How does the proximity loss of a through-silicon via scale, and when does it overtake the skin effect?

My signal via has two ground vias on one side, all three 30 µm apart, centre to centre. How much resistance do the neighbours add, and how does it depend on radius, spacing and frequency? Does it disappear if I put the grounds on opposite sides?

Answer

Model and dimensionless groups

Take infinitely long, parallel, non-magnetic cylinders of radius a and conductivity σ in an insulator, without displacement current. Phasors vary as exp(iωt), with ω = 2πf. The signal via carries peak current I and dissipates R|I|²/2 per length, which defines R; its dc value is Rdc = 1/(πσa²). Neighbour j, at vector displacement dⱼ, carries sⱼI with sⱼ real and fixed (±1 for equal in-phase or antiphase currents).

The axial vector potential obeys ∇²A = −μ₀J, where J = σ(E − iωA) and E is uniform within each via. Thus ω, μ₀ and σ combine into one length, the skin depth δ = √(2/(ωμ₀σ)), and R/Rdc depends on x = a/δ, the sⱼ and the dⱼ/a.

Put the grounds at distance d and angles ±θ, connected in parallel and carrying the whole return current. Mirror symmetry gives sⱼ = −1/2, leaving three parameters: x, ε = a/d and θ. Your triangle has θ = π/6.

Low frequency, any array

Use complex positions in units of a: w = ρ exp(iφ) inside the via, wⱼ for the neighbours. At dc the currents are uniform, so each neighbour acts as a line current. Writing A = μ₀Iu/(2π), up to a constant,

u = −ρ²/2 − Σⱼ sⱼ ln|1 − w/wⱼ| = −ρ²/2 + Σₙ Re(Sₙwⁿ)/n,

with Sₙ = Σⱼ sⱼ/wⱼⁿ and n ≥ 1.

At fixed total current, to first order in ω, J/Jdc = 1 − ix²(u − ⟨u⟩), where ⟨ ⟩ averages over the cross-section. A correction of zero mean has no cross term with the uniform current, so it adds x⁴⟨(u − ⟨u⟩)²⟩ to R/Rdc. The angular harmonics are orthogonal and ⟨ρ²ⁿ⟩ = 1/(n + 1), giving

R/Rdc = 1 + x⁴/48 + x⁴ Σₙ |Sₙ|²/[2n²(n + 1)] + O(x⁸).  (1)

No x⁶ term appears because R is even in ω. The term x⁴/48 is the skin effect, and the sum is the proximity part ΔR/Rdc. For a ≪ δ and a ≪ |dⱼ| its leading term is

ΔR/Rdc = (1/4)(a/δ)⁴ |Σⱼ sⱼ a dⱼ/|dⱼ|²|².  (2)

At an inversion-symmetric site, with equal currents at dⱼ and −dⱼ, all odd Sₙ cancel. Then (2) vanishes, and the series starts with x⁴|S₂|²/24.

Spacing

For your grounds Sₙ = −εⁿ cos nθ. At θ = π/6 and small x,

ΔR/Rdc = (3/16)x⁴ε²[1 + ε²/18 + O(ε⁶)].

At wide spacing the loss falls as 1/d². At the opposite limit, contact (ε → 1/2), the summed series exceeds its first term by 1.4%. The ratio of proximity to skin loss is therefore close to 9ε² throughout, and proximity overtakes the skin effect below d ≈ 3a.

Angle

Equation (2) is proportional to cos²θ. For small θ, with sin θ > ε to prevent overlap, it is the single-return value times 1 − θ² + …. Near opposite placement, θ = π/2 − η, the first two proximity terms are approximately x⁴ε²η²/4 and x⁴ε⁴/24. They cross at η ≈ ε/√6. Opposite grounds thus leave a fraction 2ε²/9 of the triangle's proximity loss, to leading order.

Frequency

For any x and to order ε², the neighbours apply a uniform field. Its response is u = |S₁|g(ρ)cos φ, with a suitable origin of φ. Outside, g = ρ + β/ρ. Inside, g ∝ I₁(qρ), where q = (1 + i)x and Iₙ are modified Bessel functions. Continuity of g and g′ at ρ = 1 gives

g = 2I₁(qρ)/[qI₀(q)], β = −I₂(q)/I₀(q).

The neighbours' own induced dipoles change the applied field at relative order ε² and are dropped. Green's identity converts the loss integral into a boundary term:

ΔR/Rdc = |S₁|²F, F = x⁴∫₀¹|g|²ρ dρ = x² Im[I₂(q)/I₀(q)].  (3)

The Bessel power series give I₂/I₀ = (q²/8)[1 − q²/6 + (11/96)(q²/2)² − …], and the large-argument expansions give 1 − 2/q + 1/q² + …. Hence

x ≪ 1: F = (x⁴/4)(1 − 11x⁴/96 + …), so ΔR ∝ σf²a⁴/d²;

x ≫ 1: F = x − 1/2 + …, so ΔR ∝ √(f/σ) a/d².

The leading terms cross at x = ∛4.

The axisymmetric current, J ∝ I₀(qρ), contributes K = Re[qI₀(q)/(2I₁(q))] to R/Rdc, and K = x/2 + 1/4 + … at large x. The ratio of proximity loss to skin excess K − 1 therefore goes from 12|S₁|² at low frequency to 2|S₁|² at high frequency.

Numbers

Assume a model metal with σ = 5 × 10⁷ S/m and a radius a = 5 µm. Then ε = 0.167, |S₁|² = 0.0208 and Rdc = 255 Ω/m, and x = 1 at 203 MHz. The correction 11x⁴/96 reaches a tenth at 189 MHz, and the frequency crossover lies at 511 MHz.

The added resistances, in percent of Rdc, are:

f (MHz) | x | skin, K − 1 | proximity (2) | proximity (3)
50 | 0.497 | 0.127 | 0.0317 | 0.0315
200 | 0.993 | 2.00 | 0.507 | 0.457
1000 | 2.22 | 36.5 | 12.7 | 3.61
5000 | 4.97 | 175 | 317 | 9.28

In this model the ratio of proximity loss to skin excess goes from 0.250 to 0.0417. The two would match at low frequency for a spacing near 15 µm. Moving the grounds to opposite sides divides the low-frequency proximity loss by about 162, and the n = 2 term then dominates for η below about 3.9°.

The bend in the proximity loss (3) near 511 MHz marks its passage from the f² law (2) to the √f law |S₁|²x. The added resistances are plotted against frequency for your triangle, with d = 30 µm, a = 5 µm and σ = 5 × 10⁷ S/m, and the proximity loss stays below the skin excess throughout. With the spacing reduced to d = 3a, equation (3), still to order ε², matches the skin excess at low frequency and falls below it as the frequency rises.

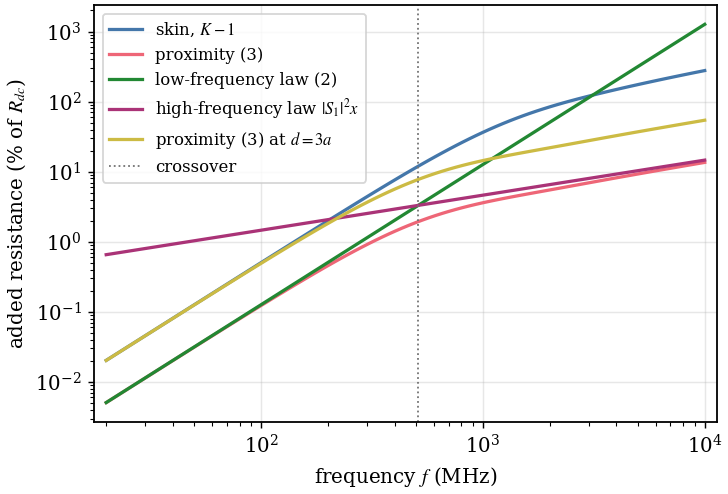

